# Reading the confinement and permittivity of a many-electron dot

## The data

A model Si/SiGe dot holds $N$ = 30 electrons. Two readings, made for this exercise and rounded as data are, describe it:

| Quantity | Value | Standard deviation |
|---|---|---|
| Radius $R$ at which the electron density vanishes | 152 nm | 5 nm |
| Addition energy $E_a$ | 1.27 meV | 0.04 meV |

The errors are independent, and $N$ is a count without error. The task is to infer the confinement energy $\hbar\omega_0$ and the relative permittivity $\varepsilon_r$.

The model treats the electrons as a continuous charged fluid in a plane of zero thickness. They repel through a uniform medium of permittivity $\varepsilon=\varepsilon_0\varepsilon_r$, without screening by gates, and sit in the potential energy $\tfrac12 m\omega_0^2r^2$. Kinetic, exchange and correlation energies are left out. The in-plane mass is assumed to be $m$ = 0.19 $m_e$, with $m_e$ the free-electron mass. Here $e>0$ is the elementary charge.

## Step 1: the density

**Pause and predict.** In equilibrium the total potential energy of an electron is constant wherever there is charge. How must the repulsion energy vary with $r$?

It must fall as $-r^2$, to cancel the parabola. Try

$$n(r)=n_0\sqrt{1-r^2/R^2},\qquad N=\int_0^R 2\pi r\,n\,dr=\tfrac23\pi R^2n_0 .$$

To find the repulsion at a point $r\le R$, use polar coordinates $(s,\theta)$ centred on that point. The area element $s\,ds\,d\theta$ cancels the $1/s$ of Coulomb's law, so what remains is the integral of $n$ along each chord through the point. A chord at angle $\theta$ to the radius has half-length $h$ with $h^2=R^2-r^2\sin^2\theta$. At distance $u$ from its midpoint, $n=(n_0/R)\sqrt{h^2-u^2}$, which integrates to $\pi n_0h^2/(2R)$. Summing over chords gives

$$V(r)=\frac{e^2}{4\pi\varepsilon}\,\frac{\pi n_0}{2R}\int_0^\pi (R^2-r^2\sin^2\theta)\,d\theta=\frac{e^2}{4\pi\varepsilon}\,\frac{3\pi N}{8R^3}\,(2R^2-r^2).$$

Cancelling the $r^2$ terms against the confinement fixes the radius, and the constant left over is the chemical potential:

$$R^3=\frac{3\pi Ne^2}{16\pi\varepsilon m\omega_0^2},\qquad \mu=m\omega_0^2R^2 .$$

For $r>R$, lines with $r|\sin\theta|>R$ miss the dot. Dropping their negative terms from the integral puts $V$ above the continued parabola. The total energy outside therefore exceeds $\mu$, and no charge gains by leaving.

## Step 2: the addition energy

**Pause and predict.** With $\omega_0$ and $\varepsilon$ fixed, what power of $N$ does $\mu$ follow?

Since $R\propto N^{1/3}$, $\mu\propto N^{2/3}$. Taking the addition energy as $E_a=d\mu/dN$,

$$E_a=\frac{2\mu}{3N}=\frac{e^2}{8\varepsilon R}.$$

This is $e^2/C$ for a conducting disk, with $C=8\varepsilon R$. The density explains why: $N/R^3$ stays fixed as the dot grows, so

$$\frac{\partial n}{\partial N}=\frac{1}{2\pi R\sqrt{R^2-r^2}},$$

which is the distribution of one unit of charge on a conducting disk.

If $E_a$ is instead defined by the second difference $E(N+1)-2E(N)+E(N-1)$ of the model energy $E=\tfrac35N\mu$, it changes by a fraction of 4.1 × 10⁻⁵ at this $N$.

## Step 3: invert

**Pause and predict.** Could addition energies at several $N$ replace the radius reading?

Eliminating $R$ gives

$$E_a^3=\frac{e^4\,m\omega_0^2}{96\,\varepsilon^2N}.$$

Every $N$ yields the same combination $m\omega_0^2/\varepsilon^2$, so the answer is no. With the radius, the two unknowns separate:

$$\varepsilon_r=\frac{e^2}{8\varepsilon_0RE_a},\qquad \hbar\omega_0=\frac{\hbar}{R}\sqrt{\frac{3NE_a}{2m}} .$$

The second formula follows from $m\omega_0^2R^2=\tfrac32NE_a$ and needs no permittivity. The data give $\varepsilon_r$ = 11.7 and $\hbar\omega_0$ = 1.00 meV.

A falling and a rising curve cross at the inferred pair of values. Each curve shows the confinement energies and permittivities allowed by one reading alone, $R$ = 152 nm or $E_a$ = 1.27 meV, with $N$ = 30 and $m$ = 0.19 $m_e$ held fixed.

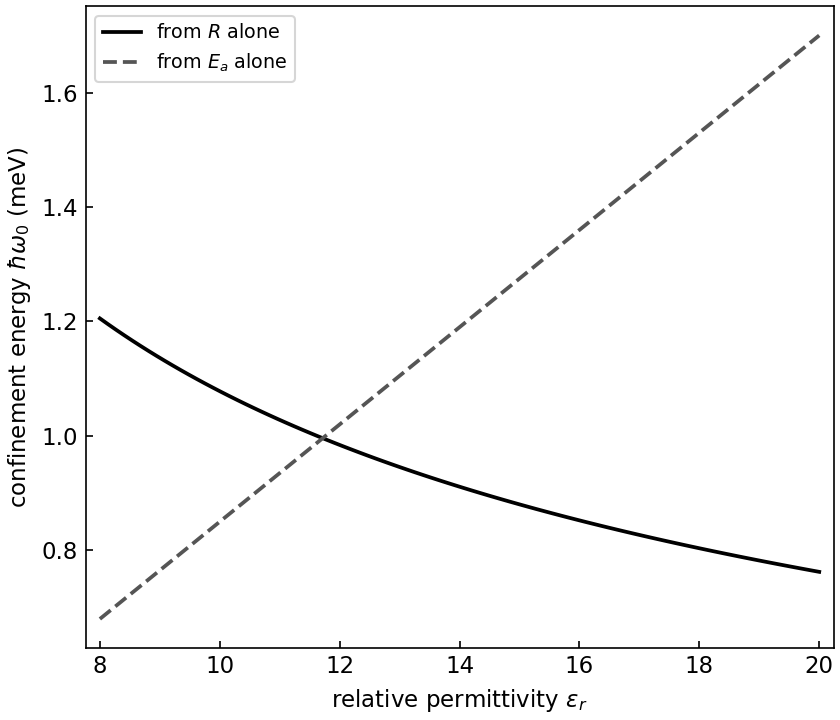

## Step 4: carry the errors through

**Pause and predict.** Which result is less sensitive to a relative error in $E_a$?

To first order, the logarithms give

$$\frac{\delta\varepsilon_r}{\varepsilon_r}=-\frac{\delta R}{R}-\frac{\delta E_a}{E_a},\qquad
\frac{\delta\omega_0}{\omega_0}=-\frac{\delta R}{R}+\frac12\frac{\delta E_a}{E_a}.$$

The confinement energy is, by a factor of two. Let $s_R$ and $s_E$ be the relative standard deviations of the readings. For independent errors,

$$s_\varepsilon^2=s_R^2+s_E^2,\qquad s_\omega^2=s_R^2+\tfrac14s_E^2,\qquad \rho=\frac{s_R^2-\tfrac12s_E^2}{s_\varepsilon s_\omega},$$

where $\rho$ is the correlation coefficient of the two inferred values.

| Inferred quantity | Value | Standard deviation |
|---|---|---|
| $\varepsilon_r$ | 11.7 | 0.5 |
| $\hbar\omega_0$ (meV) | 1.00 | 0.04 |

Here $\rho$ = 0.35. It is positive because the shared radius error outweighs the opposing effect of $E_a$. The radius supplies 81 % of the variance of $\hbar\omega_0$, so it is the reading to improve first for that parameter.

These deviations hold at the assumed mass. A relative change $\delta m/m$ shifts $\hbar\omega_0$ by $-\tfrac12\,\delta m/m$ to first order and leaves $\varepsilon_r$ unchanged.